# Choosing a formula for hard-sphere scattering

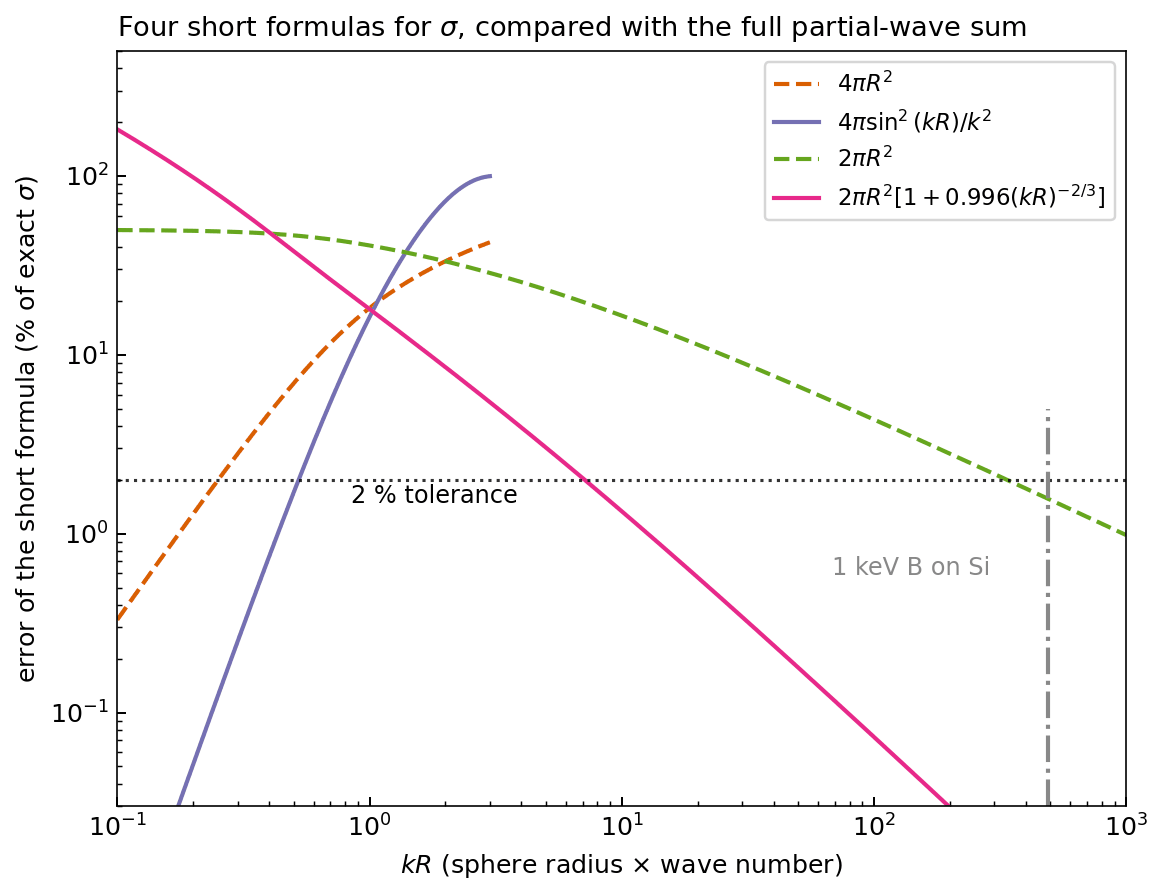

You need the total quantum cross section $\sigma$ of an impenetrable sphere of radius $R$, within 2 %, from the simplest formula that will do. The choice depends only on $x=kR$, where $k$ is the wave number.

**Derivation for small $x$.** The exact result is a sum over partial waves,

$$\sigma=\frac{4\pi}{k^2}\sum_l(2l+1)\sin^2\delta_l,\qquad \tan\delta_l=\frac{j_l(x)}{y_l(x)},$$

with spherical Bessel functions $j_l$, $y_l$. For $l=0$, $\delta_0=-x$ exactly. For $l=1$, $j_1\approx x/3$ and $y_1\approx-1/x^2$, so $\delta_1\approx-x^3/3$. Higher waves are smaller still. Therefore

$$\frac{\sigma}{4\pi R^2}\approx\frac{\sin^2x}{x^2}+\frac{3}{x^2}\left(\frac{x^3}{3}\right)^2=\frac{\sin^2x}{x^2}+\frac{x^4}{3}.$$

Keeping only the first term misses $x^4/3$. Replacing that term by 1 costs more, since $\sin^2x/x^2\approx1-x^2/3$. To leading order, the relative errors are

$$4\pi R^2:\ \frac{x^2}{3},\qquad \frac{4\pi\sin^2x}{k^2}:\ \frac{x^4}{3}.$$

**Test.** Setting each error to 0.02 gives $x=\sqrt{0.06}\approx0.24$ and $x=0.06^{1/4}\approx0.49$. Compare these with the places where the orange and blue curves cross the dotted line. Blue crosses slightly to the right of its prediction, because the neglected terms are beginning to count. Lower down the agreement is closer: an error of 0.03 % should occur at $x=0.0009^{1/4}\approx0.17$, which is where blue enters the frame from below.

**Large $x$.** About $x$ waves strike the sphere, with total weight $\sum(2l+1)\approx x^2$. Roughly $x^{1/3}$ of them graze its edge, each with weight about $2x$. Their share, and so the error of $2\pi R^2$, scales as $x^{-2/3}$. The magenta formula supplies the coefficient, 0.996. An error of 0.02 then needs $x\approx50^{3/2}\approx350$; check this against the green curve.

**Choice.** Find your $kR$ on the axis and take the simplest formula whose curve lies below the dotted line. Between the blue and magenta crossings there is none, so sum the partial waves.

The powers also tell you what a tolerance of 0.2 % would cost. The limit for orange shrinks by $\sqrt{10}\approx3.2$, that for blue by only $10^{1/4}\approx1.8$. The start of the green range moves out by $10^{3/2}\approx32$, far beyond the frame. At the grey line, $2\pi R^2$ would then have to give way to the magenta formula.

That line marks a sphere sized for 1 keV boron on silicon. The real repulsion reaches well beyond such a sphere, so the 2 % measures the error within the hard-sphere model, not the error for the real pair.